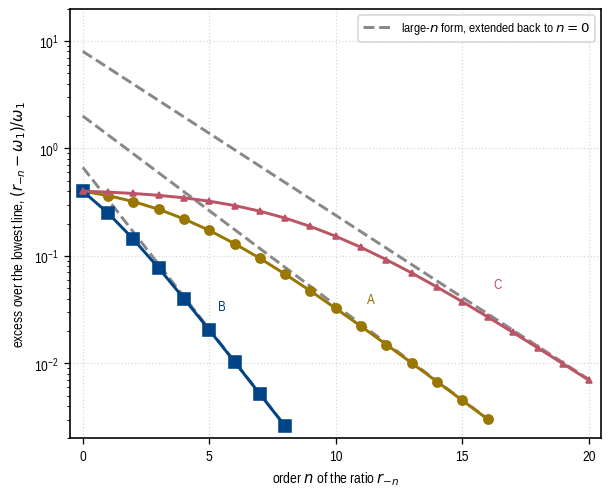

How much of a spectrum's weight sits in its lowest line? The axes don't show this fraction, but three readings from curve C are enough to find it.

Each coloured curve belongs to a model spectrum with two sharp lines at zero temperature: a lower one at $\omega_1$ with a fraction $w$ of the weight, and an upper one at $\omega_2=(1+\Delta)\,\omega_1$ with the rest. The ratio $r_{-n}=m_{1-n}/m_{-n}$ compares neighbouring moments, where $m_k$ is the weighted sum of $\omega^k$ over the lines. It is an average energy that favours the lower line more strongly as $n$ grows:

$$\frac{r_{-n}-\omega_1}{\omega_1}=\frac{(1-w)\,\Delta}{(1-w)+w(1+\Delta)^n}.$$

**What the left edge contains**

At $n=0$ the denominator is 1, so the curve starts at $a=(1-w)\Delta$. At large $n$ the second term in the denominator wins, and the curve joins a straight line on this logarithmic plot. Extended back to $n=0$, that line starts at $b=(1-w)\Delta/w$. The unknown spacing cancels in the quotient:

$$w=\frac{a}{b}.$$

The vertical opening between a curve and its dashed line at the left edge is therefore the weight of the lowest line, written on a logarithmic scale.

**Reading curve C**

Follow C to the right until it merges with its dashed line, then follow that line back to $n=0$. I read $a=0.40$ and $b=8.0$, each to about 5%. Hence

$$w=\frac{0.40}{8.0}=0.050\pm0.005,$$

with the two reading errors added in the worst way. Only about one twentieth of the weight lies in the line whose energy the ratios finally reach.

**A third reading as a test**

The dashed line ends near $0.0070$ at $n=20$, again to about 5%. Its slope gives the spacing:

$$1+\Delta=\left(\frac{8.0}{0.0070}\right)^{1/20}=1.42\pm0.01.$$

The twentieth root shrinks a 10% error in the quotient to 0.5%, so the spacing comes out far more precisely than the weight. The starting height gives the spacing a second time, without using the slope:

$$\Delta=\frac{a}{1-w}=\frac{0.40}{0.95}=0.42\pm0.02.$$

The two values agree, as they must for two lines.

With an unknown spectrum, this comparison would be a real test. Further lines above the second raise $a$ but leave $b$ unchanged, because $b$ depends only on the lowest two. The quotient $a/b$ would then be an upper limit on the lowest line's share, and the spacing found from $a$ would exceed the one found from the slope. Agreement within the reading error leaves room only for extra lines that are weak or close to the second.

**The other two curves**

Compare the openings of A and B at the left edge, then their slopes at the right. The curve with the smallest opening also falls fastest. The common starting point causes this: it fixes $(1-w)\Delta$, so a heavier lowest line must be paired with a more distant upper one, and a wider spacing means a steeper fall.

The first few points of C carry a practical warning. They hardly move from one order to the next, yet they lie about 40% above $\omega_1$. Successive ratios that agree can mean that the lowest line has nearly all the weight, or that it has so little that the average has not yet begun to feel it. For C, the bend farther right decides the matter.